# Brillouin shifts: backscattering, the index-free plate, and opaque crystals

A sound wave shifts the frequency of the light it scatters. This guide derives the shift in a transparent medium, finds a plate geometry in which the refractive index cancels, and obtains the line shape when the light is absorbed. At each **Predict**, cover the lines below it and answer first.

## 1. Premises and conventions

- $\lambda_0$ is the vacuum wavelength of the incident light, and $k_0=2\pi/\lambda_0$.
- The medium is optically isotropic, with one refractive index $n$ for incident and scattered light. Up to section 4 it is transparent.
- Sound has angular frequency $\Omega=vq$, where $v$ is the speed of the chosen mode along the direction of $\mathbf q$. The Brillouin shift is the positive number $f=\Omega/2\pi$.
- $\theta$ is the angle between the incident and scattered wavevectors $\mathbf k_i$ and $\mathbf k_s$ **inside** the medium. Backscattering means $\theta=\pi$.
- Scattering is weak, so each scattered wave has met one sound wave once.

The sound wave modulates the permittivity as $\cos(\mathbf q\cdot\mathbf r-\Omega t)$. Multiplied by an incident field $e^{i(\mathbf k_i\cdot\mathbf r-\omega_i t)}$, this gives a polarization with frequencies $\omega_i\pm\Omega$ and wavevectors $\mathbf k_i\pm\mathbf q$. In an extended medium the contributions from all points add in phase when this wavevector is that of a light wave at the new frequency. For the lower frequency, the Stokes line,

$$\omega_s=\omega_i-\Omega,\qquad \mathbf k_s=\mathbf k_i-\mathbf q .$$

The anti-Stokes line has both signs reversed.

## 2. The wavevector triangle

**Predict.** The lengths $k_i$ and $k_s$ are nearly equal. What is the third side of the triangle, $q$, in terms of $k_i$ and $\theta$?

Start without the approximation. The law of cosines and $\cos\theta=1-2\sin^2(\theta/2)$ give

$$q^2=k_i^2+k_s^2-2k_ik_s\cos\theta=(k_i-k_s)^2+4k_ik_s\sin^2\frac{\theta}{2}.$$

Since $k=n\omega/c$ for both light waves, $k_i-k_s=n\Omega/c=\beta q$ with $\beta=nv/c$. The difference in length is therefore of first order in $\beta$. To lowest order in $\beta$, set $k_s=k_i=nk_0$:

$$q=2nk_0\sin\frac{\theta}{2}.$$

Backscattering shows what was dropped. There $q=k_i+k_s=2k_i-\beta q$, so $q=2k_i/(1+\beta)$. The lowest-order result $2k_i$ is too large by the fraction $\beta$. For the anti-Stokes line, $\beta$ changes sign.

Multiplying $q$ by $v/2\pi$ gives the shift:

$$\boxed{f=\frac{2nv}{\lambda_0}\sin\frac{\theta}{2}},\qquad f_{\text{back}}=\frac{2nv}{\lambda_0}.$$

A speed deduced from $f_{\text{back}}$ thus requires the index.

## 3. A plate that removes the index

Take a transparent plate with parallel faces, standing in vacuum. Light enters one face at an angle $\theta_{\text{ext}}/2$ to the normal. Collect the scattered light that leaves the opposite face at the same angle on the other side of the normal, in the same plane. The angle between the two outside directions is then $\theta_{\text{ext}}$.

**Predict.** Which way does $\mathbf q$ point, and what happens to $n$ when the internal angle is replaced by the external one?

Both beams refract symmetrically, so inside the plate each makes the angle $\theta/2$ with the normal. To lowest order in $\beta$ the two wavevectors have equal lengths, and their components along the normal are equal. These cancel in $\mathbf q=\mathbf k_i-\mathbf k_s$. The components along the faces are opposite and add. Hence $\mathbf q$ lies parallel to the faces.

Snell's law at either face reads

$$\sin\frac{\theta_{\text{ext}}}{2}=n\sin\frac{\theta}{2}.$$

The right side is the very combination in the boxed shift. Substitution gives

$$\boxed{f_{\text{plate}}=\frac{2v}{\lambda_0}\sin\frac{\theta_{\text{ext}}}{2}}.$$

The index has dropped out. The reason is that refraction at a flat face preserves the wavevector component along the face. Each beam brings in the component $k_0\sin(\theta_{\text{ext}}/2)$, fixed outside the plate, and $q$ is the sum of the two.

Here $v$ belongs to a direction in the plane of the plate. If the backscattering experiment probes a mode of the same speed, division of the two shifts gives

$$\frac{f_{\text{back}}}{f_{\text{plate}}}=\frac{n}{\sin(\theta_{\text{ext}}/2)},$$

so the pair of measurements yields both $v$ and $n$.

## 4. Backscattering when the light is absorbed

Now let the medium fill $z>0$ and absorb. Write its complex index as $N=n+i\kappa$, with $\kappa>0$ and time factor $e^{-i\omega t}$. At normal incidence the field inside varies as $e^{ik_0Nz}$, so the intensity falls as $e^{-\alpha z}$ with

$$\alpha=2\kappa k_0=\frac{4\pi\kappa}{\lambda_0}.$$

Further premises are needed for the line shape:

- The sound is longitudinal, undamped and travels along $z$; the surface is free of stress.
- The sound modes are in classical thermal equilibrium at temperature $T$.
- The permittivity change is proportional to the strain, with a constant coefficient. Light scattered by the motion of the surface itself is left out.
- $N$ is the same for incident and scattered light.

**Predict.** Light scattered at depth $z$ has travelled down and must travel back. What factor does the round trip give the amplitude?

Each way contributes $e^{ik_0Nz}$, so the factor is $e^{iQz}$ with

$$Q=2k_0N=q_0+i\alpha,\qquad q_0=\frac{4\pi n}{\lambda_0}.$$

The real part is the backscattering wavevector of section 2. The imaginary part is the absorption coefficient.

**The sound modes.** Give the medium a large thickness $L$, density $\rho$ and face area $S$, with both faces free. Zero stress requires $\partial u/\partial z=0$ at the faces, so the displacement is $u=A(t)\cos qz$ with $q=m\pi/L$ and $m=1,2,\dots$ The strain is $-qA\sin qz$.

**Predict.** Do modes of larger $q$ carry more thermal strain?

The mean of $\cos^2qz$ over the thickness is $1/2$, so the kinetic energy is $\rho SL\dot A^2/4$. Equipartition sets its average to $k_BT/2$, which gives $\langle\dot A^2\rangle=2k_BT/(\rho SL)$. For harmonic motion $\langle A^2\rangle=\langle\dot A^2\rangle/\Omega^2$. With $\Omega=vq$,

$$\langle q^2A^2\rangle=\frac{2k_BT}{\rho SLv^2}.$$

The answer is no: the mean square strain amplitude does not depend on $q$. The modes are also evenly spaced in $q$. The spectrum per unit $q$ is therefore shaped by the optical overlap alone. Letting $L\to\infty$,

$$I(q)\propto\left|\int_0^\infty e^{iQz}\sin qz\,dz\right|^2 .$$

**The integral.** Split the sine into exponentials. Because $\alpha>0$, both integrals converge at the upper limit:

$$\int_0^\infty e^{iQz}\sin qz\,dz=\frac{1}{2i}\left[\frac{i}{Q+q}-\frac{i}{Q-q}\right]=\frac{q}{q^2-Q^2}.$$

## 5. Peak and width

The squared modulus of the denominator is

$$|q^2-Q^2|^2=q^4-2q^2\,\mathrm{Re}\,Q^2+|Q|^4 .$$

Since $\mathrm{Re}\,Q^2=q_0^2-\alpha^2=|Q|^2-2\alpha^2$, completing the square gives

$$|q^2-Q^2|^2=\left(q^2-|Q|^2\right)^2+4\alpha^2q^2 .$$

Divide numerator and denominator of $I$ by $q^2$:

$$I(q)\propto\frac{1}{\left(q-|Q|^2/q\right)^2+4\alpha^2}.$$

**Predict.** Read off the maximum. Then find the two points of half height before looking on.

The bracket vanishes at $q=|Q|$, which is the peak. Half height is reached when the bracket equals $\pm2\alpha$, that is, when $q^2\mp2\alpha q-|Q|^2=0$. The positive roots are

$$q_\pm=\sqrt{|Q|^2+\alpha^2}\pm\alpha .$$

The full width at half maximum is their difference:

$$\boxed{\Delta q=2\alpha}.$$

So absorption alone gives the line a width in $q$ of twice the absorption coefficient. Multiplication by $v/2\pi$ converts both results to frequency:

$$\boxed{f_{\text{peak}}=\frac{2v}{\lambda_0}\sqrt{n^2+\kappa^2},\qquad \Delta f=\frac{\alpha v}{\pi}=\frac{4\kappa v}{\lambda_0}}.$$

Two checks follow. As $\kappa\to0$, the peak returns to $2nv/\lambda_0$ and the width vanishes. The ratio $\Delta f/f_{\text{peak}}=2\kappa/\sqrt{n^2+\kappa^2}$ contains no sound speed, so it depends on the optical constants alone.

## 6. Can the plate geometry be used on an absorbing crystal?

Give the plate of section 3 a thickness $d$ and the complex index $N$. Ignore repeated reflections between its faces.

**Predict.** Does absorption broaden the transmitted line as it does the backscattered one, or does it weaken the signal?

The component along the faces, $k_\parallel=k_0\sin(\theta_{\text{ext}}/2)$, is set outside and stays real. The normal component is $K=\sqrt{N^2k_0^2-k_\parallel^2}$ for both beams. Light scattered at depth $z$ collects $e^{iKz}$ before the event and $e^{iK(d-z)}$ after it. The product is $e^{iKd}$, whatever the depth. Absorption thus leaves the weighting over depth uniform, and dims every contribution by the same power factor $e^{-2K''d}$, where $K=K'+iK''$.

This factor has a simple upper bound. Squaring $K$ gives

$$K'K''=n\kappa k_0^2,\qquad K'^2-K''^2=(n^2-\kappa^2)k_0^2-k_\parallel^2 .$$

If $K''$ were smaller than $\kappa k_0$, the first relation would make $K'$ larger than $nk_0$. Then $K'^2-K''^2$ would exceed $(n^2-\kappa^2)k_0^2$, against the second relation. Hence $K''\ge\kappa k_0$, and the transmitted signal carries a factor of at most $e^{-\alpha d}$.

## 7. Illustration: silicon at 488 nm

Consider a thick silicon crystal with a (001) surface at 300 K, in backscattering at normal incidence.

**Is absorption allowed by energy?** The photon energy $hc/\lambda_0$ is 2.54 eV. The compiled fundamental gap is 1.12 eV (Wing 2021). The photon energy is larger, so energy conservation permits absorption across the gap. The optical constants are assumed for this model: $n=$ 4.4 and $\kappa=$ 0.08.

**Sound speed.** For a displacement along [001] that varies along [001] alone, cubic symmetry gives the normal stress $C_{11}\,\partial u/\partial z$ and no shear stress. Newton's law becomes $\rho\,\ddot u=C_{11}\,\partial^2u/\partial z^2$, so $v=\sqrt{C_{11}/\rho}$. The compiled stiffness is $C_{11}=$ 165.64 GPa (Oses 2018, temperature not stated), used here at the stated temperature. With an assumed density of 2300 kg/m³, the speed is 8486 m/s.

**Predict.** Which will be larger, the shift or the width, and by what factor? Use the ratio from section 5.

| Quantity | Formula | Model value |
|---|---|---|
| Peak shift | $2v\sqrt{n^2+\kappa^2}/\lambda_0$ | 153 GHz |
| Full width at half maximum | $4\kappa v/\lambda_0$ | 5.56 GHz |
| Width over shift | $2\kappa/\sqrt{n^2+\kappa^2}$ | 0.0364 |
| Depth at which intensity falls to $1/e$ | $1/\alpha$ | 485 nm |

The shift exceeds the width by a factor of 27.5.

The plot below shows the backscattered line of section 5 for the model value of $\kappa$ and for two and four times that value, each curve divided by its own maximum, with $n=$ 4.4, $\lambda_0=$ 488 nm and the sound speed held fixed. Each doubling of $\kappa$ doubles the width at half maximum, while the peak hardly moves.

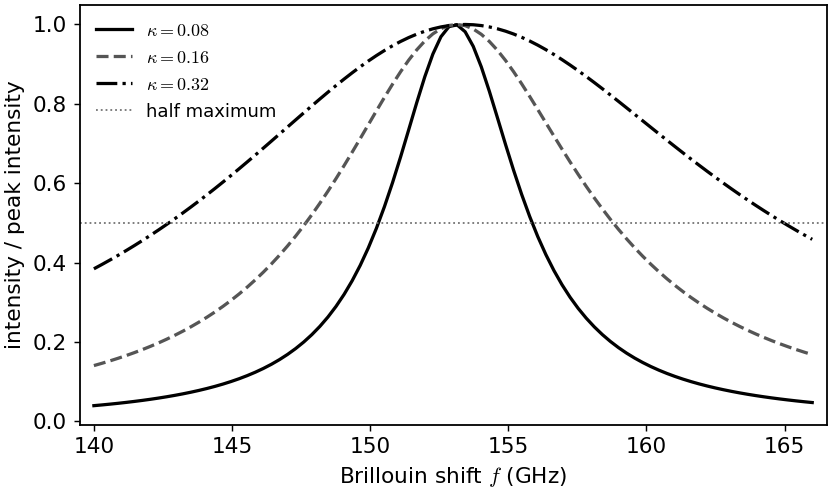

Two premises can be checked with these values. The ratio $hf_{\text{peak}}/k_BT$ is 0.0245, below one twentieth, which supports the classical treatment of the sound modes. The parameter $\beta=nv/c$ is 1.25 × 10⁻⁴, the fraction dropped when the two light wavevectors were given equal length.

Finally, try the plate geometry on the same model crystal, with an assumed thickness of 0.02 mm. The bound $e^{-\alpha d}$ equals 1.3 × 10⁻¹⁸. Absorption suppresses the transmitted signal by at least this factor, while the backscattered light comes from the layer near the surface. For this opaque model crystal, then, backscattering supplies the signal, and the sound speed follows from $v=f_{\text{peak}}\lambda_0/(2\sqrt{n^2+\kappa^2})$, with the optical constants as necessary inputs.